\section*{From terminal power back to lifetime and mobility}

A steady forward current enters a silicon pin diode at one contact and leaves at the other. Inside, a drift-diffusion calculation divides the device into boxes $K$ of volume $V_K$, joined by edges $KL$. This guide shows how the heat on the edges and in the boxes adds up to the terminal power, and then uses that sum to recover two model parameters from a set of results.

\subsection*{1. Fix the signs}

Let $I_n(KL)$ and $I_p(KL)$ be the electric currents of electrons and holes from box $K$ to box $L$, positive in the direction of conventional current. Each flux is antisymmetric, $I(LK)=-I(KL)$. The quasi-Fermi potentials $\varphi_n$ and $\varphi_p$ are in volts, $q$ is the positive elementary charge, and $R_K$ is the net recombination rate per volume. In every box without a contact, steady continuity reads
\begin{equation}
\sum_L I_n(KL)=qR_KV_K,\qquad \sum_L I_p(KL)=-qR_KV_K .
\label{eq:cont}
\end{equation}
At an ohmic contact box $c$ both quasi-Fermi potentials equal the applied potential $U_c$. The current supplied there from outside is $I_c=\sum_L[I_n(cL)+I_p(cL)]$, since recombination cancels when the two carriers are added.

The lattice temperature is uniform. The heat model counts dissipation along edges and in recombination, gives all recombination energy to the lattice, and leaves out Peltier exchange.

\subsection*{2. Add the edge heat}

\textbf{Predict.} One edge contributes $I(KL)(\varphi_K-\varphi_L)$ for each carrier. If you collect the terms that contain a particular $\varphi_K$, what multiplies it?

\textbf{Check.} Antisymmetry turns the part $-I(KL)\varphi_L$ into $I(LK)\varphi_L$. With each edge counted once,
\begin{equation}
\sum_{\rm edges} I(KL)(\varphi_K-\varphi_L)=\sum_K\varphi_K\sum_L I(KL).
\label{eq:parts}
\end{equation}
The multiplier is the total outflow from the box. Apply this to both carriers and insert Eq.~(\ref{eq:cont}). The interior boxes give $\sum_K qR_KV_K(\varphi_{n,K}-\varphi_{p,K})$, and the contact boxes give $\sum_c U_cI_c$. Moving the interior sum to the left yields the discrete energy balance
\begin{equation}
\begin{aligned}
&\sum_{\rm edges}\left[I_n(KL)(\varphi_{n,K}-\varphi_{n,L})+I_p(KL)(\varphi_{p,K}-\varphi_{p,L})\right]\\
&\qquad+\sum_K qR_KV_K(\varphi_{p,K}-\varphi_{n,K})=\sum_c U_cI_c .
\end{aligned}
\label{eq:balance}
\end{equation}
Contact boxes may be included in the recombination sum, because their two potentials coincide. The derivation used antisymmetric fluxes, steady continuity and the contact condition. It did not use a formula for the flux, so the balance holds on any mesh and for any flux formula that meets these conditions.

\subsection*{3. Reduce the diode to three boxes}

Take an anode box $A$ at potential $V$, a middle box $M$, and a cathode box $C$ at zero potential. Both edges have length $h=$ 0.05~mm and cross-section $S=$ 1~mm$^2$. Box $M$ reaches halfway to each neighbour, so its volume is $Sh$. The temperature is 300~K.

The model has these premises:
\begin{itemize}
\item The anode edge carries holes alone, and the cathode edge carries electrons alone.
\item Box $M$ is undoped and neutral, $n=p$; this condition replaces the Poisson equation there.
\item Boltzmann statistics hold, with an assumed intrinsic density $n_i=$ 10¹⁰~cm$^{-3}$.
\item Recombination is of Shockley--Read--Hall type through a level for which both auxiliary densities equal $n_i$.
\item Each edge conductance uses the carrier density of $M$.
\end{itemize}

Write $V_T=k_BT/q$ and $U=\varphi_{p,M}-\varphi_{n,M}$. Boltzmann statistics give $np=n_i^2e^{U/V_T}$, hence
\begin{equation}
n=n_i\,e^{U/(2V_T)} .
\label{eq:n}
\end{equation}
With $n=p$ the recombination rate becomes
\begin{equation}
R=\frac{n^2-n_i^2}{\tau_p(n+n_i)+\tau_n(n+n_i)}=\frac{n-n_i}{\tau},\qquad \tau=\tau_n+\tau_p .
\label{eq:srh}
\end{equation}
In the contact boxes $np=n_i^2$, so $R=0$ there.

\textbf{Predict.} How much of the terminal current $I$ recombines in $M$?

\textbf{Check.} All of it. Holes enter $M$ from the anode and have no other edge to leave by. Thus
\begin{equation}
I=\frac{qSh(n-n_i)}{\tau}.
\label{eq:I}
\end{equation}
The two edge laws are $I=qS\mu_pn(V-\varphi_{p,M})/h$ and $I=qS\mu_nn\varphi_{n,M}/h$. Let $E=V-U$ be the sum of the two edge drops. Then
\begin{equation}
E=\frac{Ih}{qSn\mu_s},\qquad \frac1{\mu_s}=\frac1{\mu_n}+\frac1{\mu_p}.
\label{eq:E}
\end{equation}
The total edge heat is $W=IE$, the recombination heat is $IU$, and their sum is $IV$, as Eq.~(\ref{eq:balance}) demands.

\subsection*{4. Read the data}

The following results are made for this exercise and rounded as the output of a calculation would be. The lifetime $\tau$ and the series mobility $\mu_s$ are unknown.

\begin{center}
\begin{tabular}{cccc}
\hline
Reading & $I$ (mA) & $V$ (V) & $W$ (mW)\\
\hline
1 & 20 & 0.721 & 1.39\\
2 & 80 & 0.793 & 5.54\\
3 & 320 & 0.865 & 22.3\\
\hline
\end{tabular}
\end{center}

The current is imposed and taken as exact, as are the temperature and the geometry. The standard uncertainty is $\sigma_V=$ 1~mV for each voltage and $\sigma_w=$ 1\% for each edge heat. These errors are independent.

\textbf{Predict.} Which quantity can you find first, before either unknown parameter?

\textbf{Check.} The energy balance gives the splitting directly:
\begin{equation}
E=\frac WI,\qquad U=V-\frac WI .
\label{eq:U}
\end{equation}
For reading 2 the terminal power is 63.4~mW. Subtracting the edge heat leaves 57.9~mW of recombination heat, the larger of the two parts.

\subsection*{5. Invert the model}

Equation~(\ref{eq:n}) now supplies $n$. Solving Eqs.~(\ref{eq:I}) and~(\ref{eq:E}) for the unknowns gives
\begin{equation}
\tau=\frac{qSh(n-n_i)}I,\qquad
\mu_s=\frac{I^2h}{qSnW}.
\label{eq:inverse}
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
\hline
Reading & $U$ (V) & $n$ (cm$^{-3}$) & $\tau$ (s) & $\mu_s$ (cm$^2$/(V\,s))\\
\hline
1 & 0.6515 & 2.97 × 10¹⁵ & 1.189 × 10⁻⁶ & 302.7\\
2 & 0.7238 & 1.20 × 10¹⁶ & 1.202 × 10⁻⁶ & 300.4\\
3 & 0.7953 & 4.79 × 10¹⁶ & 1.199 × 10⁻⁶ & 299.2\\
\hline
\end{tabular}
\end{center}

Combine the three estimates by averaging their logarithms with equal weights:
\begin{equation}
\ln\bar\tau=\frac13\sum_{j=1}^3\ln\tau_j,\qquad
\ln\bar\mu_s=\frac13\sum_{j=1}^3\ln\mu_{s,j},
\label{eq:mean}
\end{equation}
where each quantity is divided by its unit inside the logarithm. The result is $\bar\tau=$ 1.20 × 10⁻⁶~s and $\bar\mu_s=$ 301~cm$^2$/(V\,s).

The separate mobilities remain undetermined: any pair $\mu_n,\mu_p$ with the same sum of reciprocals gives the same $V$ and $W$ at each current.

\textbf{Predict.} The current quadruples from one reading to the next. Does the edge voltage $E$ quadruple too?

\textbf{Check.} Eliminate $I$ between Eqs.~(\ref{eq:I}) and~(\ref{eq:E}):
\begin{equation}
E=\frac{h^2}{\tau\mu_s}\left(1-\frac{n_i}{n}\right).
\label{eq:product}
\end{equation}
More current brings more carriers, and the edge conductance rises with them. At reading 1 the correction $n_i/n$ is 3.4 × 10⁻⁶, and it falls as $n$ grows. The model's edge voltage therefore stays almost fixed while the edge heat grows nearly in proportion to the current.

\subsection*{6. Carry the errors through}

Let $w=\delta W/W$. At fixed current, Eq.~(\ref{eq:U}) gives $\delta U=\delta V-Ew$, and Eq.~(\ref{eq:n}) gives $\delta n/n=\delta U/(2V_T)$. Differentiating Eq.~(\ref{eq:inverse}) yields
\begin{equation}
\frac{\delta\tau}\tau=\frac n{n-n_i}\,\frac{\delta V-Ew}{2V_T},\qquad
\frac{\delta\mu_s}{\mu_s}=-\frac{\delta V}{2V_T}+\left(\frac E{2V_T}-1\right)w .
\label{eq:errors}
\end{equation}

\textbf{Predict.} An edge heat reported too high acts on $\mu_s$ in two ways. Do they reinforce each other?

\textbf{Check.} They oppose each other. A larger $W$ lowers $\mu_s$ directly, but it also lowers $U$ and hence $n$, which raises $\mu_s$. For reading 2 the net coefficient of $w$ is 0.339.

For independent errors the variances of one reading are, to first order,
\begin{equation}
\begin{aligned}
s_\tau^2&=\left(\frac n{n-n_i}\right)^2\frac{\sigma_V^2+E^2\sigma_w^2}{(2V_T)^2},\\
s_\mu^2&=\frac{\sigma_V^2}{(2V_T)^2}+\left(1-\frac E{2V_T}\right)^2\sigma_w^2 .
\end{aligned}
\label{eq:variance}
\end{equation}
The relative uncertainty of each logarithmic mean is one third of the square root of the sum of its three variances. The data thus contribute 1.36\% to $\bar\tau$ and 1.13\% to $\bar\mu_s$.

\textbf{Predict.} Would more readings also reduce the error caused by a wrong $n_i$?

\textbf{Check.} No. At fixed $U$, both $n$ and $n-n_i$ are proportional to $n_i$. Equation~(\ref{eq:inverse}) then gives $\tau\propto n_i$ and $\mu_s\propto1/n_i$ for every reading, so averaging leaves this common error unchanged. Take an assumed relative uncertainty of 5\% in $n_i$, independent of the data errors. Adding variances gives total uncertainties of 5.18\% for $\bar\tau$ and 5.13\% for $\bar\mu_s$.

The product escapes this error. By Eq.~(\ref{eq:product}), $\tau\mu_s=h^2(1-n_i/n)/E$, and $n_i/n=e^{-U/(2V_T)}$ does not depend on the chosen $n_i$. With $b=n_i/(n-n_i)$, the sum of the two errors in Eq.~(\ref{eq:errors}) is
\begin{equation}
\frac{\delta(\tau\mu_s)}{\tau\mu_s}=\frac{b\,\delta V}{2V_T}-\left(1+\frac{bE}{2V_T}\right)w .
\label{eq:prodError}
\end{equation}
Across the three readings this gives $\bar\tau\bar\mu_s=$ 3.60 × 10⁻⁴~cm$^2$/V with an uncertainty of 0.577\%.

\subsection*{7. Test the answer}

Insert $\bar\tau$ and $\bar\mu_s$ into the forward model. At each imposed current, Eq.~(\ref{eq:I}) gives $n$, and
\begin{equation}
V=2V_T\ln\frac n{n_i}+\frac{Ih}{qSn\bar\mu_s}.
\label{eq:forward}
\end{equation}
The predicted voltages are 0.7213, 0.7930 and 0.8647~V. Each differs from its reading by less than $\sigma_V$, and each predicted edge heat lies within $\sigma_w$ of its reading.

The current $I$ is varied in the forward model, with $\bar\tau=$ 1.20 × 10⁻⁶~s, $\bar\mu_s=$ 301~cm$^2$/(V\,s), $n_i=$ 10¹⁰~cm$^{-3}$, $T=$ 300~K, $h=$ 0.05~mm and $S=$ 1~mm$^2$ held fixed; the curves show $V$ and its two parts $U$ and $E$, and the points show the readings of $V$ and $W/I$. On the logarithmic current axis $U$ rises along a nearly straight line while $E$ stays almost level, so the rise of $V$ comes almost entirely from $U$.

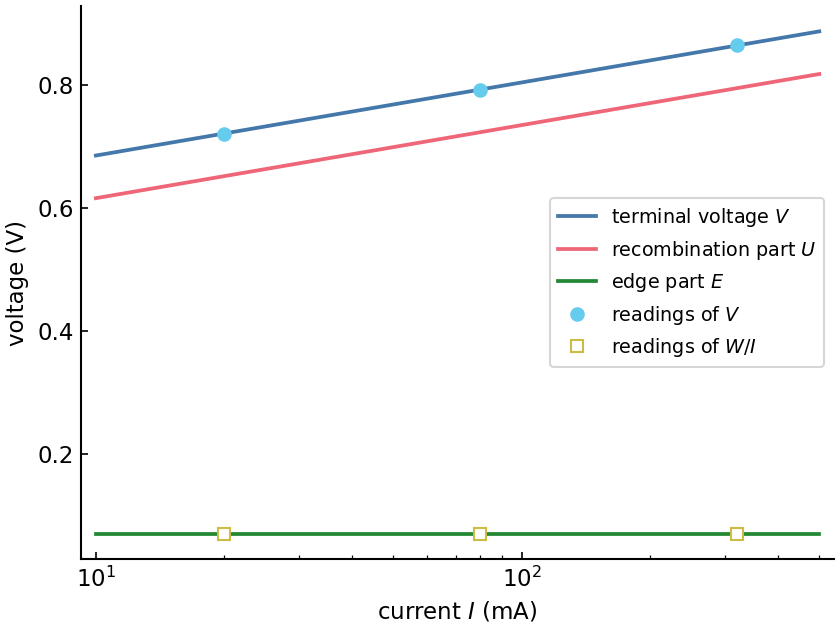

The Boltzmann premise can be tested as well. The compiled band gap of silicon is $E_g=$ 1.12~eV at 300~K (Wing 2021). Assume equal effective densities of states in the two bands. Since $n=p$, each quasi-Fermi level then lies $(E_g-qU)/2$ inside the gap, which is $x=$ 6.28 in units of $k_BT$ at reading 3. At an energy $yk_BT$ above the electron quasi-Fermi level, the Fermi--Dirac occupation is the Boltzmann value divided by $1+e^{-y}$. Band states have $y\ge x$, so the relative error in $n$ is below $e^{-x}=$ 0.0019; the same bound holds for holes.

The inferred parameters of the three-box model, with standard uncertainties that include $n_i$, are
\begin{center}
\begin{tabular}{lcc}
\hline
Parameter & Value & Uncertainty\\
\hline
$\tau$ & 1.20 × 10⁻⁶ s & 6.2 × 10⁻⁸ s\\
$\mu_s$ & 301 cm$^2$/(V\,s) & 15 cm$^2$/(V\,s)\\
\hline
\end{tabular}
\end{center}
Their errors from $n_i$ have opposite signs and cancel in the product $\tau\mu_s$.